Dear Ines,

A heated duct that holds a mixture of isopropanol vapour and air must pass its heat of reaction to the wall. Seven problems, each followed by its solution, lead from that heat balance to the largest duct with a quiet steady state, and then to numbers for yours.

The premises are these. The duct is a long cylinder of radius $R$ whose wall is held at the absolute temperature $T_0$. The gas is at rest and heat moves by radial conduction, with constant conductivity $\lambda$. The temperature $T$ depends on the distance $r$ from the axis and, where stated, on time. The reaction is of zero order: its rate $w$, in moles of isopropanol converted per volume and time, depends on temperature alone,

$$w(T)=A\,e^{-E/(R_gT)},$$

with constant $A$ and activation energy $E>0$. Each mole converted releases the heat $Q>0$, and $R_g$ is the gas constant.

## Problem 1. One number for the whole duct

Write the steady heat balance in terms of $x=r/R$ and

$$\theta=\frac{E\,(T-T_0)}{R_gT_0^2},\qquad \varepsilon=\frac{R_gT_0}{E}.$$

Which equation remains when $\varepsilon\to0$ at fixed $\theta$?

**Solution.** Conduction and heat release balance at each radius:

$$\frac{\lambda}{r}\frac{d}{dr}\left(r\frac{dT}{dr}\right)+Q\,w(T)=0 .$$

The definitions give $T=T_0(1+\varepsilon\theta)$. The change of the Arrhenius exponent relative to the wall is therefore

$$\frac{E}{R_gT_0}-\frac{E}{R_gT}=\frac1\varepsilon\left(1-\frac1{1+\varepsilon\theta}\right)=\frac{\theta}{1+\varepsilon\theta}.$$

Write $\mathcal D f=f''+f'/x$ for the radial part of the Laplacian, with primes for derivatives in $x$. Multiplying the balance by $ER^2/(\lambda R_gT_0^2)$ gives

$$\mathcal D\theta+\delta\,\exp\!\left(\frac{\theta}{1+\varepsilon\theta}\right)=0,\qquad \delta=\frac{Q\,E\,w(T_0)\,R^2}{\lambda R_gT_0^2}.$$

For $\varepsilon\to0$ at fixed $\theta$ this becomes the Frank-Kamenetskii equation

$$\mathcal D\theta+\delta e^{\theta}=0,\qquad \theta'(0)=0,\qquad \theta(1)=0 .$$

The first boundary condition expresses smoothness on the axis, the second the fixed wall temperature. Problems 2 to 5 use this limit equation.

## Problem 2. A bound before any solution

Show, without solving the equation, that a steady profile requires $\delta\le2$.

**Solution.** Put $s=\ln x$ and $\varphi=\theta+2s$. Since $x^2\mathcal D\theta=d^2\theta/ds^2$, the equation loses its explicit dependence on position:

$$\frac{d^2\varphi}{ds^2}+\delta e^{\varphi}=0 .$$

Multiplication by $d\varphi/ds$ and integration give a conserved quantity,

$$\frac12\left(\frac{d\varphi}{ds}\right)^2+\delta e^{\varphi}=C .$$

Its value follows from the axis, $s\to-\infty$. There $d\varphi/ds=x\theta'+2\to2$, and $e^{\varphi}=x^2e^{\theta}\to0$. Hence $C=2$.

At the wall $s=0$ and $\varphi=0$, so that

$$\bigl(\theta'(1)+2\bigr)^2=4-2\delta .$$

The left side is the square of a real number. A steady profile therefore requires $\delta\le2$.

## Problem 3. The profiles themselves

Find every steady profile for $0<\delta\le2$.

**Solution.** Let $g=e^{-\varphi/2}$. Two differentiations and the results of Problem 2 give

$$\frac{d^2g}{ds^2}=\left[\frac14\left(\frac{d\varphi}{ds}\right)^2-\frac12\frac{d^2\varphi}{ds^2}\right]g
=\left[1-\frac{\delta e^\varphi}{2}+\frac{\delta e^\varphi}{2}\right]g=g .$$

The nonlinear problem has become linear, with the solution $g=a/x+bx$. Because $e^{-\theta/2}=xg$,

$$e^{-\theta/2}=a+bx^2,\qquad \theta(x)=-2\ln(a+bx^2).$$

Two conditions fix $a$ and $b$. The conserved quantity, written for $g$, reads $(dg/ds)^2=g^2-\delta/2$. Inserting $g$ leaves $-4ab=-\delta/2$, that is $ab=\delta/8$. The wall condition gives $a+b=1$. Thus $a$ and $b$ are the two roots of $t^2-t+\delta/8=0$, and

$$a=\frac{1\pm\sqrt{1-\delta/2}}{2},\qquad b=1-a .$$

For $0<\delta<2$ both signs give positive $a$ and $b$, hence two smooth profiles. At $\delta=2$ the two merge.

## Problem 4. The centre temperature and the heat that leaves

Find the centre temperature on both branches and at the limit. Check the profiles against the total heat balance.

**Solution.** At $x=0$ the profile gives $\theta(0)=-2\ln a$. The plus sign, with $a>1/2$, belongs to the cooler profile:

$$\theta_{\text{cool}}(0)=-2\ln\frac{1+\sqrt{1-\delta/2}}{2}.$$

As $\delta$ rises from 0 to 2, this value rises from 0 to $2\ln2$. On the hot branch the centre value lies above $2\ln2$ and falls towards it. At the limit $a=b=1/2$, so

$$\delta=2,\qquad T(0)-T_0=2\ln2\;\frac{R_gT_0^2}{E}.$$

For the heat balance, the scaled flux into the wall is

$$-\theta'(1)=\frac{4b}{a+b}=4b .$$

The scaled heat release in the cross-section, with $u=a+bx^2$ and $ab=\delta/8$, is

$$\int_0^1\delta e^{\theta}x\,dx=\frac{8ab}{2b}\int_a^1\frac{du}{u^2}=4a\left(\frac1a-1\right)=4b .$$

The two agree on both branches. At the limit each equals 2.

## Problem 5. Which branch a duct can hold

Let a profile be disturbed slightly and symmetrically about the axis. Which of the two profiles recovers?

**Solution.** Let the gas have the constant heat capacity $c$ per volume, and measure time $\tau$ in units of $cR^2/\lambda$. Then

$$\frac{\partial\theta}{\partial\tau}=\mathcal D\theta+\delta e^{\theta}.$$

A small disturbance $\eta(x)e^{\mu\tau}$ of a steady profile obeys

$$\mathcal L\eta=\mu\eta,\qquad \mathcal L=\mathcal D+\delta e^{\theta},\qquad \eta(1)=0 .$$

By Sturm-Liouville theory, the largest $\mu$ belongs to a function $\eta$ that is positive for $0\le x<1$.

The sign of this $\mu$ follows from the profiles. Along the family, $\delta=8a(1-a)$. Differentiating the steady equation with respect to $a$ gives, for $p=-\partial\theta/\partial a$,

$$\mathcal Lp=8(1-2a)\,e^{\theta},\qquad p=\frac{2(1-x^2)}{a+(1-a)x^2}.$$

This $p$ is positive inside the duct and vanishes at the wall. Multiply by $\eta x$ and integrate. The operator $\mathcal L$ is symmetric with weight $x$, so it can be moved onto $\eta$:

$$\mu\int_0^1\eta\,p\,x\,dx=8(1-2a)\int_0^1\eta\,e^{\theta}x\,dx .$$

Both integrals are positive. Hence $\mu<0$ for $a>1/2$ and $\mu>0$ for $a<1/2$. The cool profile recovers and the hot one does not. At the limit $\mu=0$, and the marginal disturbance is proportional to

$$\psi(x)=\frac{1-x^2}{1+x^2}.$$

The cool branch thus loses its stability where it ends. For your axial probe this means that a stable steady reading lies below $2\ln2\,R_gT_0^2/E$.

Stable cool profiles lie to the left of the marked value $2\ln2$ and unstable hot ones to the right when $\delta$ is plotted against the scaled centre temperature $\theta(0)$, here in the limit $\varepsilon\to0$. The two branches meet in a smooth maximum at $\delta=2$. On the cool side a larger $\delta$ means a warmer centre, on the hot side a less hot one.

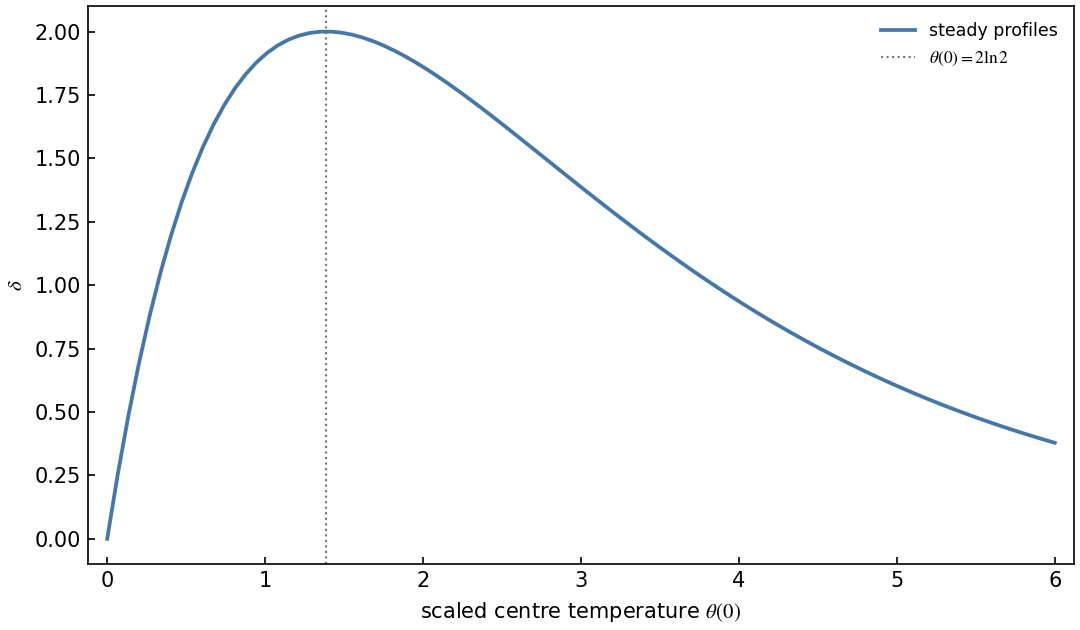

## Problem 6. The price of a finite activation energy

Restore the full Arrhenius exponent with a small $\varepsilon$. By how much does the end of the cool branch move, to first order in $\varepsilon$?

**Solution.** To first order,

$$\exp\!\left(\frac{\theta}{1+\varepsilon\theta}\right)=e^\theta(1-\varepsilon\theta^2).$$

The turning point at $\delta=2$ is a simple one: $\delta=8a(1-a)$ has a nonzero second derivative there, and $\int_0^1\psi e^\theta x\,dx$ is positive. By the implicit function theorem it then moves smoothly with $\varepsilon$. Write its new place as

$$\delta_c=2(1+\kappa\varepsilon),\qquad \theta=\Theta+\varepsilon\theta_1,\qquad \Theta=2\ln\frac{2}{1+x^2}.$$

The terms of first order are

$$\left(\mathcal D+2e^{\Theta}\right)\theta_1+2e^{\Theta}(\kappa-\Theta^2)=0,\qquad \theta_1(1)=0 .$$

Multiply by $\psi x$ and integrate. The first term drops out, because $\psi$ is annihilated by the same symmetric operator. What remains fixes $\kappa$:

$$\kappa=\frac{\int_0^1\psi\,\Theta^2e^\Theta x\,dx}{\int_0^1\psi\,e^\Theta x\,dx}.$$

With $u=1+x^2$ the denominator is

$$2\int_1^2\frac{2-u}{u^3}\,du=2\left[\frac1u-\frac1{u^2}\right]_1^2=\frac12 .$$

One integration by parts turns the numerator into the first integral below, and a second one evaluates it:

$$16\int_1^2\left(\frac1{u^2}-\frac1{u^3}\right)\ln\frac2u\,du=16\left(\frac{\ln2}{2}-\frac5{16}\right)=8\ln2-5 .$$

Therefore

$$\kappa=16\ln2-10,\qquad \delta_c=2\left[1+(16\ln2-10)\,\varepsilon\right],$$

where $\kappa$ has the value 1.09. The finite activation energy raises the limit.

It also changes what lies beyond. For $\varepsilon>0$ the scaled source stays below $\delta e^{1/\varepsilon}$, and Schauder's fixed-point theorem then supplies at least one steady state for every $\delta$. The statement that no steady state exists above $\delta=2$ therefore belongs to the limit $\varepsilon\to0$ at fixed $\theta$. For finite $\varepsilon$, $\delta_c$ marks the turning point of the cool branch.

## Problem 7. Isopropanol vapour and air in your heated duct

The flow through a duct of radius 25 mm has stopped, and the wall is at 600 K. The gas is air with a mole fraction of 4 % isopropanol vapour. Treat it as a model mixture with these parameters:

| Quantity | Assumed value |
|---|---|
| Activation energy $E$ | 160 kJ/mol |
| Heat of reaction $Q$ | 2000 kJ/mol |
| Rate factor $A$ | 5 × 10¹⁰ mol/(m³ s) |
| Conductivity $\lambda$ | 0.05 W/(m K) |
| Molar heat capacity $C_m$ of the gas | 30 J/(mol K) |

(a) Does the duct have a stable steady state, and how warm is its centre? (b) How wide may the duct be at this wall temperature? (c) How hot may the wall be at this radius? (d) How much isopropanol is used up while heat crosses the duct? (e) With another vapour loading and the same $E$ and wall temperature, a probe on the axis reads a steady 10 K above the wall. How close is that duct to its limit?

**Solution.**

**(a)** The rate at wall temperature is $w(T_0)=$ 5.89 × 10⁻⁴ mol/(m³ s), and the definition in Problem 1 gives $\delta=$ 0.787. This is below 2, so a stable cool profile exists. From Problem 4 its centre is

$$T(0)-T_0=-2\ln\!\left(\frac{1+\sqrt{1-\delta/2}}2\right)\frac{R_gT_0^2}{E}$$

above the wall, which is 4.39 K. The unstable hot profile has a centre excess of 82.4 K.

**(b)** Setting $\delta=2$ and solving for the radius,

$$R_c=\sqrt{\frac{2\lambda R_gT_0^2}{Q\,E\,w(T_0)}} ,$$

gives 39.9 mm. Here $\varepsilon=$ 0.0312, and the correction of Problem 6 multiplies $R_c$ by $\sqrt{1+\kappa\varepsilon}$, which gives 40.5 mm. The uncorrected radius is the smaller of the two, so it is the more cautious choice within this model.

**(c)** Hold $A$, $Q$, $E$ and $\lambda$ fixed while the wall is warmed. Then

$$\frac{d\ln\delta}{dT_0}=\frac1{T_0}\left(\frac{E}{R_gT_0}-2\right),$$

which is positive for $T_0<E/(2R_g)$. In that range $\delta$ reaches 2 once, at a wall temperature $T_c$ determined by

$$\frac{Q\,E\,A\,R^2}{\lambda R_gT_c^2}\,e^{-E/(R_gT_c)}=2 .$$

The root is $T_c=$ 619 K, or 19.2 K above the present wall temperature. At that limit the centre excess is $2\ln2\,R_gT_c^2/E=$ 27.6 K.

**(d)** Let $n$ be the total moles of gas per volume. The conduction time is $nC_mR^2/\lambda$, and the isopropanol content is $yn$ with mole fraction $y$. At the limit of part (c) the centre reacts at $e^{2\ln2}=4$ times the wall rate. At this undiminished rate, the fraction converted in one conduction time is

$$f=\frac{4\,w(T_c)\,C_mR^2}{\lambda\,y},$$

in which $n$ has cancelled. The value is $f=$ 0.0598, less than a tenth. On the scale of one conduction time, the zero-order premise is consistent with the model's own numbers.

**(e)** The reading corresponds to $\theta(0)=$ 0.535, which is below $2\ln2$ and so lies on the cool branch. Inverting $\theta(0)=-2\ln a$ gives

$$\delta=8\,e^{-\theta(0)/2}\left(1-e^{-\theta(0)/2}\right),$$

hence $\delta=$ 1.44. The reaction rate at the wall may grow by the factor $2/\delta=$ 1.39 before the limit is reached. This estimate needs the activation energy, the wall temperature and your probe reading; $Q$, $A$ and $\lambda$ have dropped out.

Yours,
Tomas